# Phase-space collapse from acoustic bunching

## Statement

A phonon of the upper acoustic branch L, at wavevector $\mathbf q$, decays into a phonon of the lower branch T and a soft acoustic phonon $\mathbf q_1$. The branches are separated at $\mathbf q$ by $D=\omega_L(q)-\omega_T(q)>0$. All frequencies are angular, and $V$ is the crystal volume.

Premises:

- The soft branch is isotropic, $\omega_1=vq_1$.
- The T branch has group velocity $\mathbf u$ at $\mathbf q$, with $0<u<v$, and $c$ is the cosine of the angle between $\mathbf q_1$ and $\mathbf u$.
- $D$ is small enough for the T branch to be linearised over the range of $\mathbf q_1$ involved.
- A soft strain $S$ mixes L and T with matrix element $\hbar G S$, where $G$ is constant.

With $\Delta=v^2-u^2$, the allowed soft wavevectors and the two-phonon density of states per volume and angular frequency are

$$q_1=\frac{D}{v-uc},\qquad g=\frac{D^2v}{2\pi^2\Delta^2}.$$

If also $k_BT\gg\hbar\omega_1$, the relaxation rate of the L occupation through this channel, with the other phonons in equilibrium, is

$$\Gamma_0=\frac{\pi G^2k_BT}{\rho v^2}\,g=\frac{G^2k_BT\,D^2}{2\pi\rho v\,\Delta^2},$$

where $\rho$ is the mass density. At fixed $u$, $v$ and $G$ the channel closes as $D^2T$ when the branches bunch. Several soft branches, each with $v>u$, contribute a sum of such terms with their own $v$ and $G$.

## Dimensional analysis

The density of states depends on $D$, $v$ and $u$ alone, so $g=(D^2/v^3)f(u/v)$. The exponent of $D$ is fixed by dimensions.

The golden-rule rate is proportional to $\hbar G^2/\rho$. If the thermal occupation of the T phonon is omitted,

$$\Gamma=\frac{\hbar G^2D^3}{\rho v^5}\,\Phi\!\left(\frac uv,\frac{\hbar D}{k_BT}\right).$$

A classical rate is free of $\hbar$. This requires $\Phi\propto k_BT/(\hbar D)$ and turns $D^3$ into $D^2T$. A rate independent of temperature keeps $D^3$.

## Regimes and leading corrections

**Small splitting.** Let the T branch be isotropic about $q=0$, with $\mathbf u$ along $\mathbf q$ and second derivative $\omega_T''(q)=-a$, $a>0$. At fixed $T$,

$$\frac{\Gamma}{\Gamma_0}=1+(A_n+A_c)D+O(D^2),$$

$$A_n=\frac{3v^2+u^2}{3\Delta}\,\frac{\hbar}{2k_BT}\coth\frac{\hbar\omega_T}{2k_BT},\qquad
A_c=\frac{2a(v^2+5u^2)}{3\Delta^2}-\frac{4u}{3q\Delta}.$$

The occupation term $A_n$ raises the rate. In $A_c$ the concavity along $\mathbf q$ raises it, and the curvature transverse to $\mathbf q$ lowers it.

**Temperature.** The mean soft frequency, weighted by the density of states, is

$$\bar\omega_1=\frac{3v^2+u^2}{3\Delta}D .$$

For $\hbar\omega_1\ll k_BT\ll\hbar\omega_T$ the occupation correction is $\hbar\bar\omega_1/(2k_BT)$. For $k_BT\gg\hbar\omega_T$ it becomes $\bar\omega_1/\omega_T+\hbar^2\bar\omega_1\omega_T/(12k_B^2T^2)$: the law stays linear in $T$ with a shifted coefficient.

For $k_BT\ll\hbar\omega_1$ and $D\ll\omega_T$, the linearised surface gives spontaneous decay,

$$\Gamma_{\rm low}=\frac{\hbar G^2D^3(3v^2+u^2)}{6\pi\rho v\Delta^3}.$$

Its leading relative thermal correction is

$$\frac{3\Delta^3}{2(3v^2+u^2)}\,\frac{k_BT}{\hbar Duv(v+u)^2}\,
\exp\!\left[-\frac{\hbar Dv}{k_BT(v+u)}\right].$$

**Velocity ratio.** For a slow T phonon, and for $\delta=v-u\ll v$, respectively,

$$g=\frac{D^2}{2\pi^2v^3}\left(1+\frac{2u^2}{v^2}+\dots\right),\qquad
g=\frac{D^2}{8\pi^2v\,\delta^2}\left(1+\frac{\delta}{v}+\dots\right).$$

At fixed $u$ and $G$, $\Gamma_0$ falls as $v^{-5}$ for $v\gg u$ and grows as $\delta^{-2}$ for $v\to u$. The second limit requires $D\to0$ first, as the curvature crossover below shows.

**Size.** Let a grain of size $d$ add a boundary rate $u/d$, with the L group velocity also equal to $u$. With $d_*=u/\Gamma_0$, the total rate is $(u/d)(1+d/d_*)$ for small grains and $\Gamma_0(1+d_*/d)$ for large ones. At fixed temperature and group velocity, the mode's thermal resistivity in the relaxation-time approximation is proportional to this total. Bunching therefore lowers it as $D^2$ when $d\gg d_*$, and the boundary term sets it when $d\ll d_*$.

## Crossovers

| Compared regimes | Crossover |
|---|---|
| classical and spontaneous decay | $k_BT_*=\hbar\bar\omega_1$ |
| linear and curved T branch | $D_c=(v-u)^2/(2a)$ |
| slow and nearly matched velocities | $u=v/2$ |
| phonon and boundary scattering | $d_*=u/\Gamma_0$ |

The first, third and fourth entries are intersections of leading asymptotes. The second is the splitting at which the quadratic T branch loses its forward solution. At fixed $D$ it is reached when $v-u=\sqrt{2aD}$.

## Numbers for a model of theta-phase TaN

The model has one Ta and one N atom per primitive cell, of masses 180.948 and 14.007 amu, and an assumed cell volume of 0.021 nm³. Its density is 1.54 × 10⁴ kg/m³. A sphere holding one wavevector per cell has radius $Q=(6\pi^2/V_c)^{1/3}$, which is 14.1 nm⁻¹.

The assumed isotropic T branch is $\omega_T=(2vQ/\pi)\sin(\pi q/2Q)$, with an assumed sound velocity $v$ of 4000 m/s. Its long-wavelength part serves as the soft branch. Further assumed values are $D$ = 10¹² s⁻¹ and $G$ = 3 × 10¹³ s⁻¹. The temperature is 300 K and the mode lies at $q=2Q/3$.

There $u$ = 2000 m/s, which is $v/2$, and $\omega_T$ = 3.12 × 10¹³ s⁻¹. The soft wavevectors of the linearised surface run from 0.167 to 0.500 nm⁻¹. The density of states is 1.41 × 10¹² s/m³.

The table compares $\Gamma_0$ with the rate $\Gamma$ that keeps the quadratic T branch and both thermal occupations.

| $D$ (s⁻¹) | $\Gamma_0$ (s⁻¹) | $\Gamma$ (s⁻¹) | $\Gamma/\Gamma_0$ |
|---|---|---|---|
| 5.00 × 10¹¹ | 1.67 × 10⁷ | 1.75 × 10⁷ | 1.05 |
| 10¹² | 6.68 × 10⁷ | 7.36 × 10⁷ | 1.10 |
| 2.00 × 10¹² | 2.67 × 10⁸ | 3.30 × 10⁸ | 1.23 |

In the middle row the first-order terms are $A_nD$ = 0.0488 and $A_cD$ = 0.0406. For the same $D$ the crossovers are $T_*$ = 11.0 K and $d_*$ = 29.9 µm.

On cooling, the rate $\Gamma$ leaves the linear law $\Gamma_0$ and levels off close to the spontaneous rate $\Gamma_{\rm low}$, whose intersection with $\Gamma_0$ marks $T_*$. The three rates are plotted against temperature at fixed $D$ = 10¹² s⁻¹, $G$ = 3 × 10¹³ s⁻¹, $v$ = 4000 m/s and $q=2Q/3$, with the quadratic T branch and both thermal occupations kept in $\Gamma$.

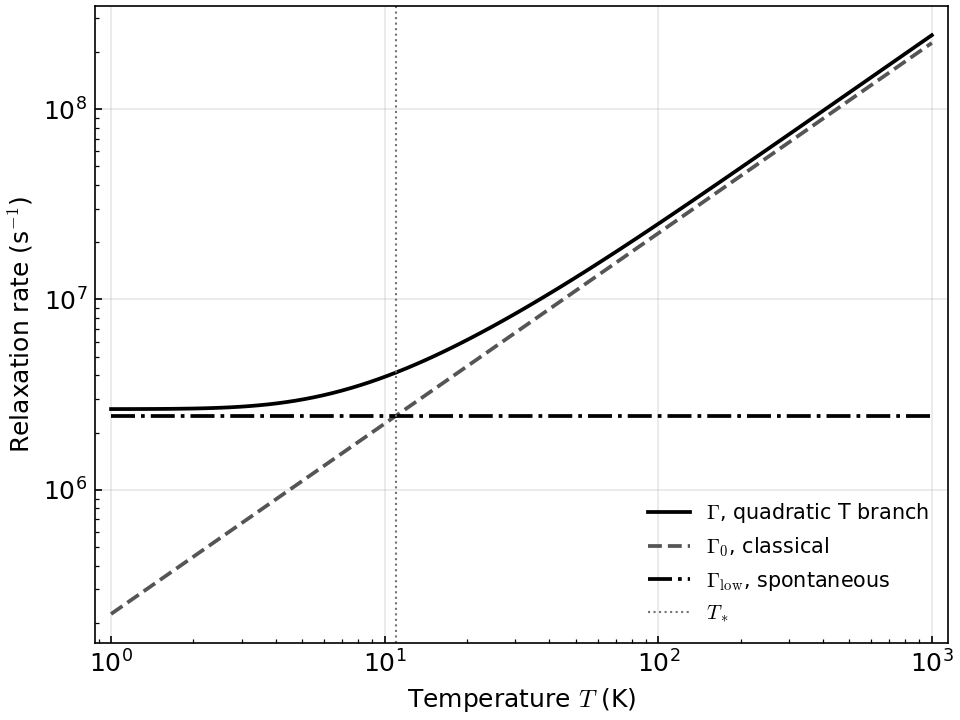

The curvature crossover is $D_c$ = 5.19 × 10¹² s⁻¹. At 300 K the condition $\hbar\bar\omega_1=k_BT$ would need $D$ = 2.72 × 10¹³ s⁻¹, so as $D$ grows the curvature crossover comes first. These numbers belong to the model.

## Proofs

**Surface and density of states.** Energy conservation with the linearised T branch reads

$$\omega_T+D=\omega_T-uq_1c+vq_1,$$

which gives $q_1=D/(v-uc)$. Absorption of a soft phonon, L + soft → T, would need $D+vq_1=uq_1c$, which has no solution for $u<v$.

The surface is a spheroid with one focus at $\mathbf q_1=0$. Its semi-axes are $Dv/\Delta$ along $\mathbf u$ and $D/\sqrt\Delta$ across it. The number of enclosed states per volume is

$$N=\frac{1}{(2\pi)^3}\,\frac{4\pi}{3}\,\frac{D^3v}{\Delta^2},\qquad g=\frac{dN}{dD}=\frac{D^2v}{2\pi^2\Delta^2}.$$

Equivalently, $g=(D^2/4\pi^2)\int_{-1}^{1}(v-uc)^{-3}dc$, where the integral equals $2v/\Delta^2$.

**Rate.** A soft phonon has displacement amplitude $\sqrt{\hbar/(2\rho V\omega_1)}$ and strain amplitude $q_1$ times this. Gain and loss combine into $(1+n')(1+n_1)-n'n_1=1+n'+n_1$, where $n'$ and $n_1$ are the occupations of the T and soft phonons. The golden rule gives

$$\Gamma=\frac{\pi\hbar G^2}{\rho v}\int\!\frac{d^3q_1}{(2\pi)^3}\,q_1(1+n'+n_1)\,\delta\big(D-q_1(v-uc)\big).$$

For $D\to0$ at fixed $T$, $n_1\to k_BT/(\hbar vq_1)$ dominates the bracket. The factor $q_1$ cancels and $\Gamma_0$ follows.

If $G$ depends on direction alone, $D^2T$ survives with another prefactor. If $G$ vanishes as $q_1^m$, the substitution $q_1=D/(v-uc)$ gives $D^{2+2m}T$.

**Occupation correction.** Write

$$1+n'+n_1=\tfrac12\coth\frac{\hbar\omega_1}{2k_BT}+\tfrac12\coth\frac{\hbar\omega'}{2k_BT},\qquad \omega'=\omega_T+D-\omega_1 .$$

The first term is $k_BT/(\hbar\omega_1)$ up to a relative correction of order $D^2$. In the second, $\omega'\to\omega_T$. Its ratio to the classical term is $(\hbar\omega_1/2k_BT)\coth(\hbar\omega_T/2k_BT)$. Averaging $\omega_1$ with weight $(v-uc)^{-3}$ requires

$$\int_{-1}^{1}\frac{dc}{(v-uc)^4}=\frac{2(3v^2+u^2)}{3\Delta^3},$$

which yields $\bar\omega_1$ and $A_n$. The expansion $\tfrac12\coth(x/2)=1/x+x/12+\dots$ gives the high-temperature form.

**Curvature correction.** Expanding $\omega_T(|\mathbf q-\mathbf q_1|)$ to second order changes the energy condition to

$$D=sq_1+bq_1^2,\qquad s=v-uc,\qquad b=\frac{u(1-c^2)}{2q}-\frac{ac^2}{2}.$$

The root that vanishes with $D$ is $q_1=2D/(s+\sqrt{s^2+4bD})$. The density-of-states integrand becomes

$$\frac{q_1^2}{s+2bq_1}=\frac{D^2}{s^3}\left(1-\frac{4bD}{s^2}+\dots\right).$$

The two integrals needed are

$$\int_{-1}^{1}\frac{1-c^2}{s^5}dc=\frac{4v}{3\Delta^3},\qquad
\int_{-1}^{1}\frac{c^2}{s^5}dc=\frac{2v(v^2+5u^2)}{3\Delta^4}.$$

Division by $2v/\Delta^2$ gives $A_c$.

A real root requires $s^2+4bD\ge0$. Both the smallest $s$ and the most negative $b$ occur at $c=1$, so the forward direction fails first, at $D_c=(v-u)^2/(2a)$.

**Low temperature.** With $n'=n_1=0$ the rate integral contains $D^3(v-uc)^{-4}$, and the integral above gives $\Gamma_{\rm low}$. Its ratio to $\Gamma_0$ is $\hbar\bar\omega_1/(k_BT)$, which fixes $T_*$.

The first thermal term comes from the lowest soft frequency, $Dv/(v+u)$ at $c=-1$. Near it, with $y=1+c$,

$$\frac1{v-uc}\simeq\frac1{v+u}+\frac{uy}{(v+u)^2}.$$

Integrating $e^{-\hbar\omega_1/k_BT}$ over $y$ gives the stated exponential correction. For $D\ll\omega_T$, $\omega'$ exceeds this lowest frequency and $n'$ is exponentially smaller.

**Velocity limits.** Put $u=v-\delta$ in $\Delta=\delta(2v-\delta)$ and expand $g$ in $\delta/v$; expand it in $u/v$ for the opposite limit. Equating the leading terms gives $4\delta^2=v^2$, hence $u=v/2$.